Dear colleague,

Take a ring of $N$ transmons, treat each as a two-level system with Pauli operators $X_j$, $Y_j$, $Z_j$, and assume that your drives produce the effective Hamiltonian of the transverse Ising chain,
\begin{equation}\label{H0}
H_0(g)=-J\sum_{j=1}^{N}\left(X_jX_{j+1}+gZ_j\right).
\end{equation}
Here $J>0$, the field $g\ge 0$ is dimensionless, $N$ is even, and site indices are taken modulo $N$. I assume unitary evolution, with no leakage out of the two levels and no decoherence. Every number below is a result of this model.

\textbf{The problem.} Assume $N=8$ transmons and a coupling $J/h=0.5$ MHz. The ring starts at $g_i=2$ in the lowest state of even parity, that is, with $\Pi=\prod_j Z_j=+1$. You lower $g$ linearly to zero in a time $T=10$ ns, so that $\dot g=-g_i/T$. The target is the even ground state at $g=0$,
\begin{equation}
|G\rangle=\frac{|{+}\cdots{+}\rangle+|{-}\cdots{-}\rangle}{\sqrt2},\qquad X|\pm\rangle=\pm|\pm\rangle .
\end{equation}
A kink is a bond with $X_jX_{j+1}=-1$. During the ramp you may add, with time-dependent amplitudes of your choice, the string operators of range $m$,
\begin{equation}\label{S}
S_m=\sum_{j=1}^{N}\left(X_jZ_{j+1}\cdots Z_{j+m-1}Y_{j+m}+Y_jZ_{j+1}\cdots Z_{j+m-1}X_{j+m}\right).
\end{equation}
Each string acts on $m+1$ transmons: $S_1$ holds the two-body terms $XY+YX$, and $S_2$ the three-body terms $XZY+YZX$.

(a) Find the counterdiabatic term $H_1=\sum_m A_mS_m$ that keeps the ring in its instantaneous ground state, and evaluate $A_m/h$ at $g=2$, $1$ and $1/2$.

(b) Relate the ground-state variance of $H_1$ to the fidelity susceptibility, and evaluate both at the same fields.

(c) Keep the terms with $m\le M$ and drop the rest. Find the probability of reaching $|G\rangle$ and the number of kinks per bond in a fast ramp, in particular for $M=2$, and bound the effect of the finite $J$.

(d) Find how the kink density of a long ring falls with $M$.

\textbf{Reduction to two-level problems.} Both $H_0$ and the $S_m$ commute with $\Pi$, so the state stays even. I use the Jordan--Wigner transformation to fermion operators $c_j$ in the convention
\begin{equation}
Z_j=1-2c_j^\dagger c_j,\quad X_j=K_j(c_j^\dagger+c_j),\quad Y_j=iK_j(c_j^\dagger-c_j),
\end{equation}
where $K_j=\prod_{l<j}Z_l$. In a string of Eq.~\eqref{S}, the interior factors $Z$ cancel those from $K_jK_{j+m}$ and leave a single $Z_j$. With $XZ=-iY$ and $YZ=iX$ this gives
\begin{equation}\label{JW}
\begin{aligned}
X_jX_{j+1}&=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1}),\\
S_m&=2i\sum_j\left(c_j^\dagger c_{j+m}^\dagger+c_jc_{j+m}\right).
\end{aligned}
\end{equation}
A term that crosses the bond from $N$ to $1$ picks up the factor $-\Pi$, so on even states Eq.~\eqref{JW} holds with $c_{j+N}=-c_j$. The wave numbers therefore obey $e^{ikN}=-1$, and I write
\begin{equation}
c_j=\frac{e^{i\pi/4}}{\sqrt N}\sum_k e^{ikj}c_k,\qquad k=\pm\frac{\pi}{N},\pm\frac{3\pi}{N},\dots,\pm\frac{(N-1)\pi}{N}.
\end{equation}
With this choice of phase, $\sum_jc_j^\dagger c_{j+m}^\dagger=2\sum_{k>0}\sin(mk)\,c_k^\dagger c_{-k}^\dagger$.

For each $k>0$, the operators connect the empty state $|0_k\rangle$ with the filled pair $c_k^\dagger c_{-k}^\dagger|0_k\rangle$. Let $\tau_k^{x,y,z}$ be Pauli matrices on these two states, with $\tau_k^z=+1$ for the empty one, so that $c_k^\dagger c_{-k}^\dagger=(\tau_k^x-i\tau_k^y)/2$. The constant left by the hopping terms vanishes because $\sum_{k>0}\cos k=0$, and
\begin{equation}\label{modes}
\begin{aligned}
H_0&=-2J\sum_{k>0}\left[(g-\cos k)\,\tau_k^z+\sin k\,\tau_k^x\right],\\
S_m&=4\sum_{k>0}\sin(mk)\,\tau_k^y .
\end{aligned}
\end{equation}
Each pair is thus a spin in a field that lies in the $xz$ plane. Define its polar angle $\theta_k$, between $0$ and $\pi$, by
\begin{equation}\label{theta}
\theta_k=\frac{\pi}{2}-\arctan\frac{g-\cos k}{\sin k},\qquad \partial_g\theta_k=-\frac{\sin k}{D_k},
\end{equation}
where $D_k=g^2-2g\cos k+1$. The two levels are $\mp\varepsilon_k$ with $\varepsilon_k=2J\sqrt{D_k}$, and the lower state is $|u_k\rangle=e^{-i\theta_k\tau_k^y/2}|0_k\rangle$. States with a single fermion in the pair have energy zero and are not coupled to these two. The even ground state $|\psi(g)\rangle$ is therefore the product of the $|u_k\rangle$.

At $g=1$ the smallest pair gap is $2\varepsilon_{\pi/N}=8J\sin(\pi/2N)$. It closes as $N\to\infty$, which makes $g=1$ the critical point. For your ring it equals $h\times0.780$ MHz.

\textbf{(a) The counterdiabatic term.} Differentiating the lower state gives $i\hbar\,\partial_t|u_k\rangle=\frac12\hbar\dot\theta_k\tau_k^y|u_k\rangle$. Hence $|\psi(g(t))\rangle$, multiplied by its dynamical phase, solves the Schr\"odinger equation for $H_0+H_1$ at any ramp speed if
\begin{equation}\label{H1k}
H_1=\frac{\hbar\dot g}{2}\sum_{k>0}\partial_g\theta_k\,\tau_k^y=-\frac{\hbar\dot g}{2}\sum_{k>0}\frac{\sin k}{D_k}\,\tau_k^y .
\end{equation}
By Eq.~\eqref{modes}, writing this in terms of strings amounts to expanding $\sin k/D_k$ in the functions $\sin mk$. Since $e^{ikN}=-1$, the finite geometric series is
\begin{equation}
\sum_{l=1}^{N}g^{l-1}e^{ilk}=\frac{(1+g^N)\,e^{ik}}{1-ge^{ik}},
\end{equation}
and the imaginary part of the right side is $(1+g^N)\sin k/D_k$. On the left, $\sin Nk=0$ removes the last term, and $\sin(N-m)k=\sin mk$ lets us combine $l=m$ with $l=N-m$. The result is
\begin{equation}\label{w}
\frac{\sin k}{D_k}=\sum_{m=1}^{N/2}\nu_mw_m\sin mk,\qquad w_m(g)=\frac{g^{m-1}+g^{N-m-1}}{1+g^N}.
\end{equation}
Here $\nu_m=1$ for $m<N/2$, while $\nu_{N/2}=1/2$ because that term is its own partner. Comparison with Eq.~\eqref{modes} gives
\begin{equation}\label{H1}
H_1=\sum_{m=1}^{N/2}A_mS_m,\qquad A_m=-\frac{\hbar\dot g}{8}\,\nu_mw_m(g).
\end{equation}
For $N\to\infty$ at fixed $m$ the weights become
\begin{equation}\label{winf}
w_m\to\begin{cases}g^{m-1},&g<1,\\ g^{-m-1},&g>1.\end{cases}
\end{equation}
Away from the critical point they fall exponentially, over $1/|\ln g|$ sites. At the critical point $w_m(1)=1$ for every $m$ and $N$, so the weights are flat.

Your ramp has $|\dot g|=0.200\ \mathrm{ns}^{-1}$ and $\dot g<0$. The amplitudes are then positive, and their scale is
\begin{equation}
\frac{\hbar|\dot g|}{8h}=\frac{0.200\ \mathrm{ns}^{-1}}{16\pi}=3.98\ \mathrm{MHz}.
\end{equation}
Multiplying by $\nu_mw_m$ gives the coefficient of each individual string, in MHz:
\begin{center}
\begin{tabular}{c|cccc}
$g$ & $A_1/h$ & $A_2/h$ & $A_3/h$ & $A_4/h$\\ \hline
$2$ & 1.01 & 0.526 & 0.310 & 0.124\\
$1$ & 3.98 & 3.98 & 3.98 & 1.99\\
$1/2$ & 4.03 & 2.11 & 1.24 & 0.495
\end{tabular}
\end{center}
The columns $A_1/h$ and $A_2/h$ are your two- and three-body settings. All the amplitudes scale as $1/T$ and are independent of $J$.

\textbf{(b) Variance and fidelity susceptibility.} I define the fidelity susceptibility $\chi$ through the overlap of neighbouring ground states, $|\langle\psi(g)|\psi(g+s)\rangle|=1-\chi s^2/2+O(s^3)$. This overlap is the product over $k>0$ of $\cos\frac12[\theta_k(g+s)-\theta_k(g)]$, so
\begin{equation}\label{chik}
\chi=\frac14\sum_{k>0}(\partial_g\theta_k)^2=\frac14\sum_{k>0}\frac{\sin^2k}{D_k^2}.
\end{equation}
Each $|u_k\rangle$ has real components, so $\langle\tau_k^y\rangle=0$ and $\langle H_1\rangle=0$. In the square of Eq.~\eqref{H1k} the cross terms average to zero in the product state, and $(\tau_k^y)^2=1$. The variance is therefore
\begin{equation}\label{var}
(\Delta H_1)^2=\langle H_1^2\rangle=\hbar^2\dot g^2\chi .
\end{equation}
Since $|\psi\rangle$ is an eigenstate of $H_0$, this is also the variance of the total Hamiltonian $H_0+H_1$.

To do the sum, note that $\sum_{k>0}\cos lk$ equals $N/2$ for $l=0$, zero for integers $0<l<N$, and $-N/2$ for $l=N$. For $1\le m,m'\le N/2$ it follows that
\begin{equation}\label{orth}
\sum_{k>0}\sin mk\,\sin m'k=\begin{cases}N/(4\nu_m),&m=m',\\0,&m\ne m'.\end{cases}
\end{equation}
Insert Eq.~\eqref{w} into Eq.~\eqref{chik}. The symmetry $w_m=w_{N-m}$ turns the resulting sum into half of $\sum_{m=1}^{N-1}w_m^2$, which is geometric:
\begin{equation}\label{chi}
\begin{aligned}
\chi&=\frac{N}{16}\sum_{m=1}^{N/2}\nu_mw_m^2\\
&=\frac{N}{16(1+g^N)^2}\left[\frac{1-g^{2N-2}}{1-g^2}+(N-1)g^{N-2}\right].
\end{aligned}
\end{equation}
At $g=1$ the flat weights give $\sum_m\nu_m=(N-1)/2$. Together with the limit $N\to\infty$ at fixed $g\ne1$, this yields
\begin{equation}\label{chilim}
\chi(1)=\frac{N(N-1)}{32},\qquad
\frac{\chi}{N}\to\begin{cases}\dfrac{1}{16(1-g^2)},&g<1,\\[2ex]\dfrac{1}{16g^2(g^2-1)},&g>1.\end{cases}
\end{equation}
At a fixed ramp rate, the energy spread of a long ring thus grows as $\sqrt N$ away from the critical point and as $N$ at it.

For your ring, Eq.~\eqref{chi} gives $\chi=0.0447$, $1.75$ and $0.716$ at $g=2$, $1$ and $1/2$. The corresponding spreads $\Delta H_1/h=|\dot g|\sqrt\chi/2\pi$ are 6.73 MHz, 42.1 MHz and 26.9 MHz.

\textbf{(c) Truncation at range $M$.} Let $H_1^{(M)}$ be Eq.~\eqref{H1} with the terms $m>M$ removed and the other amplitudes unchanged. By a fast ramp I mean the limit $JT/\hbar\to0$ at fixed $N$ and $g_i$. I first evolve the initial state with $H_1^{(M)}$ alone, calling the result $|\Phi(t)\rangle$, and then bound the effect of $H_0$.

By Eq.~\eqref{modes}, $H_1^{(M)}$ rotates each pair about its $y$ axis, so the rotations at different times commute and their angles add. The complete $H_1$ would keep the polar angle of the state equal to $\theta_k$. With the truncated term, the angle lags behind $\theta_k$ by the contribution of the missing strings,
\begin{equation}\label{lag}
\delta_k(g)=\sum_{m=M+1}^{N/2}\nu_ma_m(g)\sin mk,\qquad a_m(g)=\int_g^{g_i}w_m(g')\,dg' .
\end{equation}
Integrating Eq.~\eqref{w} with the help of Eq.~\eqref{theta}, and projecting with Eq.~\eqref{orth}, puts these integrals in closed form:
\begin{equation}\label{am}
a_m(g)=\frac4N\sum_{k>0}\left[\theta_k(g)-\theta_k(g_i)\right]\sin mk .
\end{equation}
At the end of the ramp, pair $k$ is excited with probability $p_k=\sin^2[\delta_k(0)/2]$. At $g=0$ a kink costs $2J$ by Eq.~\eqref{H0}, and an excited pair costs $2\varepsilon_k=4J$, so each excited pair stands for two kinks. The probability $P$ of reaching $|G\rangle$ and the mean number $n$ of kinks per bond are
\begin{equation}\label{Pn}
P=\prod_{k>0}(1-p_k),\qquad n=\frac2N\sum_{k>0}p_k .
\end{equation}
You obtain $n$ by reading out every transmon in the $X$ basis and counting unequal neighbours.

For your data, $a_1$ to $a_4$ at $g=0$ are 1.551, 0.983, 0.802 and 0.754. With two- and three-body terms, $M=2$, the final lag is $\delta_k=a_3\sin3k+\frac12a_4\sin4k$:
\begin{center}
\begin{tabular}{c|cccc}
$k$ & $\pi/8$ & $3\pi/8$ & $5\pi/8$ & $7\pi/8$\\ \hline
$\delta_k$ (rad) & 1.118 & -0.684 & 0.070 & 0.364\\
$p_k$ & 0.281 & 0.113 & 0.001 & 0.033
\end{tabular}
\end{center}
The longest wavelength has the largest excitation probability. Equation~\eqref{Pn} gives $P=0.616$ and $n=0.107$.

Now restore $H_0$, and let $|\Psi(t)\rangle$ be the solution for $H_0+H_1^{(M)}$. Give $|\Phi\rangle$ the extra phase $\exp(-i\int\langle H_0\rangle\,dt/\hbar)$, with the average taken in $|\Phi\rangle$. It then satisfies the same Schr\"odinger equation as $|\Psi\rangle$ up to a remainder $(H_0-\langle H_0\rangle)|\Phi\rangle$, whose norm is the spread of $H_0$ in that state. Each pair points at an angle $\delta_k$ to its field and contributes $\varepsilon_k^2\sin^2\delta_k$ to the variance. Because the propagator is unitary, the distance between the two states is at most the time integral of this norm divided by $\hbar$. With $|dt|=T\,|dg|/g_i$,
\begin{equation}\label{eta}
\|\Psi(T)-\Phi(T)\|\le\eta=\frac{2JT}{\hbar g_i}\int_0^{g_i}\Big[\sum_{k>0}D_k\sin^2\delta_k(g)\Big]^{1/2}dg .
\end{equation}
This vanishes as $JT/\hbar\to0$, which proves that Eq.~\eqref{Pn} is the fast-ramp limit.

Write $P_J$ and $n_J$ for the values at finite $J$. Both the projector on $|G\rangle$ and the square root of the operator for kinks per bond have norm at most one. The triangle inequality then gives
\begin{equation}\label{bound}
\left|\sqrt{P_J}-\sqrt P\right|\le\eta,\qquad\left|\sqrt{n_J}-\sqrt n\right|\le\eta .
\end{equation}
Your data give $2JT/\hbar=4\pi\times0.5\ \mathrm{MHz}\times10\ \mathrm{ns}=0.0628$. Evaluating Eq.~\eqref{eta} by quadrature, with the lags from Eqs.~\eqref{lag} and \eqref{am}, I find the following, where $M=0$ is the ramp without any added term:
\begin{center}
\begin{tabular}{c|cccc}
$M$ & $n$ & $P$ & $\eta$ & bounds on $P_J$\\ \hline
$0$ & 0.370 & 0.060 & 0.045 & 0.040 to 0.084\\
$1$ & 0.185 & 0.335 & 0.037 & 0.293 to 0.378\\
$2$ & 0.107 & 0.616 & 0.034 & 0.565 to 0.670\\
$3$ & 0.035 & 0.867 & 0.028 & 0.815 to 0.920
\end{tabular}
\end{center}
The intervals do not overlap, so each added range raises the probability of reaching the target at the assumed coupling too. For $M=2$, Eq.~\eqref{bound} confines $n_J$ between 0.086 and 0.130. For $M=4$ no string is missing, every lag vanishes, and $P_J=1$.

\textbf{(d) The long ring.} I take the fast-ramp limit first and then let $N\to\infty$ at fixed $M$ and $g_i>1$. Integrating Eq.~\eqref{winf} on the two sides of the critical point gives $a_m(0)=(2-g_i^{-m})/m$. The final lag is the full change of $\theta_k$ minus the rotation supplied. Since $\theta_k(0)=\pi-k$, Eq.~\eqref{Pn} becomes
\begin{equation}\label{nlong}
\begin{aligned}
n&=\frac1\pi\int_0^\pi\sin^2\frac{\delta_k}{2}\,dk,\\
\delta_k&=\pi-k-\theta_k(g_i)-\sum_{m=1}^{M}\frac{2-g_i^{-m}}{m}\sin mk .
\end{aligned}
\end{equation}
For $0<k<\pi$ we have the Fourier series $\pi-k=2\sum_{m\ge1}\sin(mk)/m$ and $\theta_k(g_i)=\sum_{m\ge1}g_i^{-m}\sin(mk)/m$. They split the half-lag into $\delta_k/2=R_M-r_M$, with
\begin{equation}
R_M=\sum_{m>M}\frac{\sin mk}{m},\qquad |r_M|\le\frac{g_i^{-M}}{2(M+1)(g_i-1)} .
\end{equation}
The slope of $\sin^2$ is at most one in magnitude, so $r_M$ changes $n$ by no more than this exponentially small bound and drops out of the limit of $Mn$.

Summing the cosines in the derivative of $R_M=(\pi-k)/2-\sum_{m\le M}\sin(mk)/m$ and integrating back gives
\begin{equation}
R_M=\frac\pi2-\int_0^k\frac{\sin[(M+\frac12)q]}{2\sin(q/2)}\,dq .
\end{equation}
At fixed $x=(M+\frac12)k$ and $M\to\infty$, this tends to $\pi/2-\mathrm{Si}(x)$, where $\mathrm{Si}(x)=\int_0^x(\sin u/u)\,du$. Modes with $k\ll1/M$ are thus excited with a probability close to one. For the others, summation by parts gives $|R_M|\le1/[(M+1)\sin(k/2)]\le\pi/x$. The integrand $\sin^2R_M$ therefore lies below the smaller of $1$ and $\pi^2/x^2$, and dominated convergence yields
\begin{equation}\label{C}
\lim_{M\to\infty}\left(M+\tfrac12\right)n=\frac1\pi\int_0^\infty\cos^2[\mathrm{Si}(x)]\,dx=0.334.
\end{equation}
The kink density left by a fast ramp falls as $1/M$, with a coefficient that is independent of the starting field $g_i>1$. For $g_i=2$, direct quadrature of Eq.~\eqref{nlong} gives:
\begin{center}
\begin{tabular}{c|cccc}
$M$ & $2$ & $4$ & $8$ & $16$\\ \hline
$n$ & 0.1243 & 0.0730 & 0.0392 & 0.0202\\
$(M+\frac12)n$ & 0.311 & 0.329 & 0.333 & 0.334
\end{tabular}
\end{center}
With your two- and three-body terms, a fast ramp thus leaves 0.107 kinks per bond in the ring of 8 transmons and 0.124 in a long ring. At large $M$, Eq.~\eqref{C} requires you to double the range of the strings to halve that density.

The plot compares the large-$M$ law $n=0.334/(M+\frac12)$ with the kink densities of a long ring and of your ring of 8 transmons, both after a fast ramp from $g_i=2$. The long ring lies only 7\% below this law at $M=2$ and approaches it as $M$ grows. Your ring has fewer kinks and leaves the law as $M$ nears $N/2$, where no string is missing and $n$ vanishes.

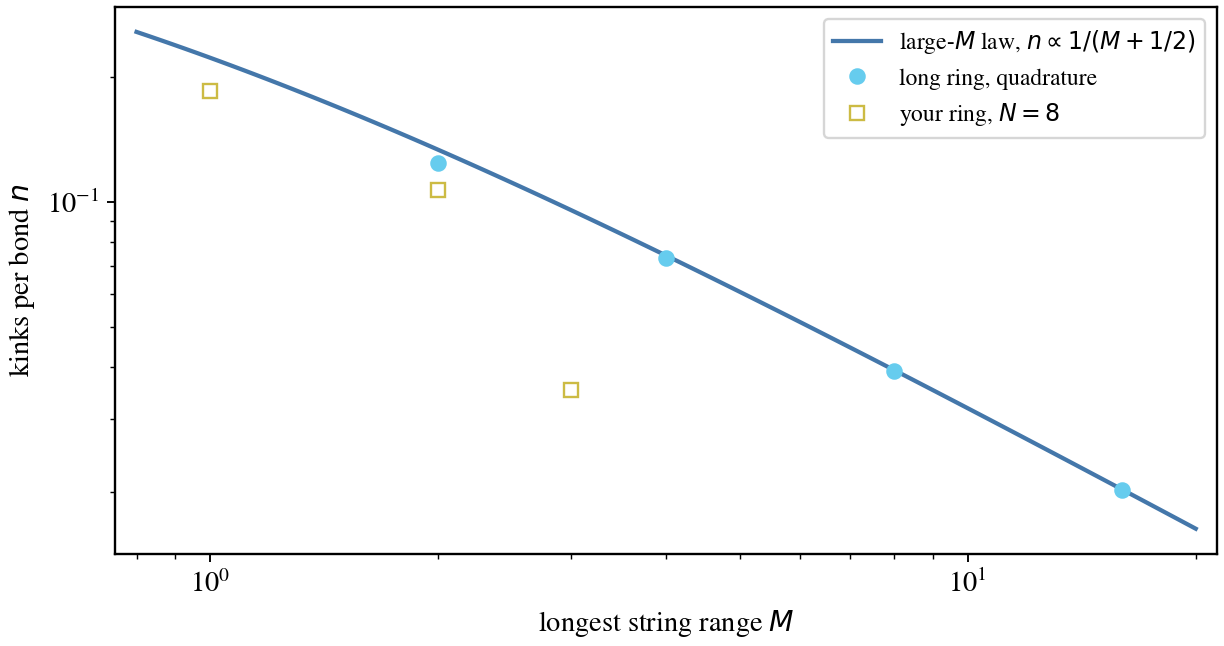

